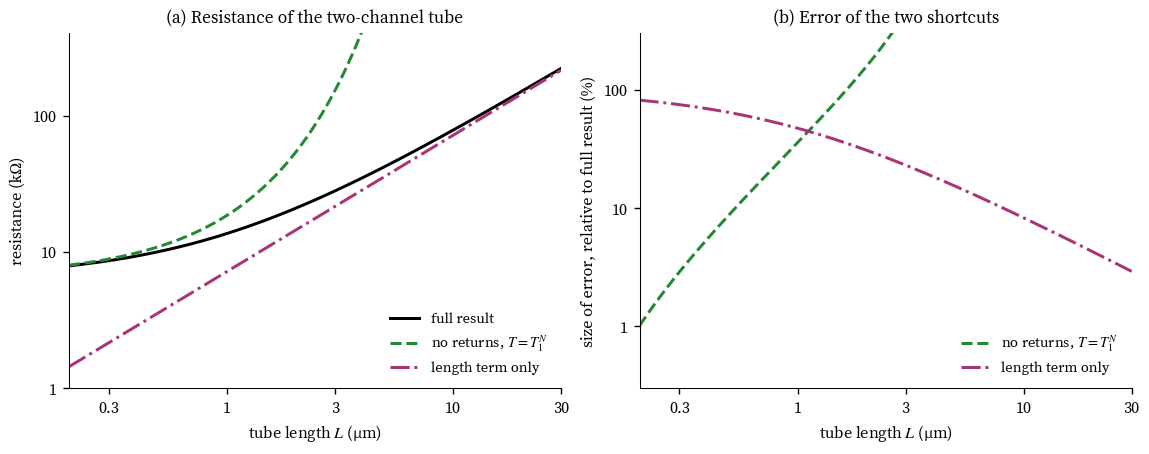

> **Question:** I have to estimate the resistance of nanotube interconnects 0.4, 4 and 20 µm long, to within 10%. Can I use one of the shortcuts, and how do I tell from a plot like this?

The plot tells you which shortcut reproduces the full model to within 10%. Whether the model's numbers fit your tubes takes a measurement, which I come to at the end.

Start in panel (b). Lay a ruler horizontally at 10% and mark where it meets each dashed or dash-dotted curve. Green is good enough to the left of its mark, magenta to the right of its own. Between the marks, use the black curve in (a). Your three lengths fall into three different regions.

The plot is a model of a metallic tube with two conducting channels, using round parameters: one scatterer every 0.1 µm, each passing an electron with probability 0.9. Electrons lose their phase between scatterers, and the contacts themselves reflect nothing.

**0.4 µm: multiply the transmissions (green)**

Four scatterers give $T=0.9^4=0.656$. Two perfect channels have 6.45 kΩ, so the estimate is $6.45/0.656\approx9.8$ kΩ. Panel (b) puts the error comfortably below your ruler.

This product counts only electrons that are never turned back. The left edge of the green curve shows what that omits. At 0.2 µm there are two scatterers, and an electron caught between them makes an extra round trip with probability $0.1\times0.1=0.01$. That is the 1% you read there. With more scatterers there are many more ways to turn back and still get through, so the error climbs steeply.

**20 µm: multiply length by slope (magenta)**

The full result has the form

$$R=R_c\left(1+\frac{L}{\lambda}\right),$$

where $R$ is the tube resistance, $L$ its length, $R_c=6.45$ kΩ the constant part that comes from joining two channels to large contacts, and $\lambda$ the length over which scattering adds another $R_c$. Magenta drops the 1. Its relative error is therefore exactly the share of the resistance that belongs to the contacts, so you can read that share straight off panel (b).

It also gives you $\lambda$. Your ruler meets magenta at about 8 µm. There the contacts supply one tenth of the resistance and the length supplies nine tenths, so $L/\lambda=9$ and $\lambda\approx8/9\approx0.9$ µm. You can check this where the contact share is 50%: the length below that point should be $\lambda$ itself.

The slope is then $6.45/0.9\approx7.2$ kΩ/µm, and 20 µm gives about 140 kΩ. The missing constant is now a small correction.

**4 µm: keep both terms (black)**

Here magenta is still above your ruler, and green has left the panel. Read the black curve in (a) at 4 µm. To check your reading, subtract 6.45 kΩ: you should land on the magenta curve at the same length.

That check works at every length. Try it at 1 µm, where black is near 14 kΩ and magenta near 7, and again at 10 µm, where they are near 78 and 72. The two curves close up on the logarithmic axis, but the difference in kΩ stays the same to within reading accuracy.

**If your decision is about a change in length**

This constant difference makes magenta more useful than panel (b) suggests. Suppose you want to know what it costs to lengthen a tube from 0.4 to 0.9 µm. The constant cancels in the subtraction, leaving $0.5\times7.2=3.6$ kΩ. Magenta gets this difference right within the model, even though it misses at least half of the total resistance at both lengths. So choose by the quantity you need:

| What you need | Simplest adequate choice |
|---|---|
| Total resistance, a few scatterers | green |
| Total resistance, intermediate length | black |
| Total resistance, long tube | magenta |
| Change in resistance with length, same contacts | magenta, at any length |

**If your decision is about a limit**

Panel (b) shows only the size of the error, so get its sign from (a). Green lies above black and magenta below it. If the resistance must stay under some maximum, a tube that passes on green also passes on black. A tube that fails on magenta fails on black too.

**Getting to 10% on real devices**

Your tubes will have their own $\lambda$. If acoustic vibrations dominate the scattering, going from 300 to 380 K alone raises the 20 µm resistance by about 25%. Contacts that reflect electrons raise the constant part as well.

So measure several lengths of your kind of tube, with the same contacts, at operating temperature and low bias. Fit a straight line $R=A+sL$. The intercept $A$ then includes your contacts, and the slope $s$ your scattering. Use this line for all three totals, and see from the scatter of the points whether 10% is realistic for a single tube.

The fit also moves the magenta mark, to $L=9A/s$. With $A=9.7$ kΩ and $s=7.2$ kΩ/µm, for example, it sits at about 12 µm: 20 µm still qualifies for the shortcut, but 10 µm no longer does.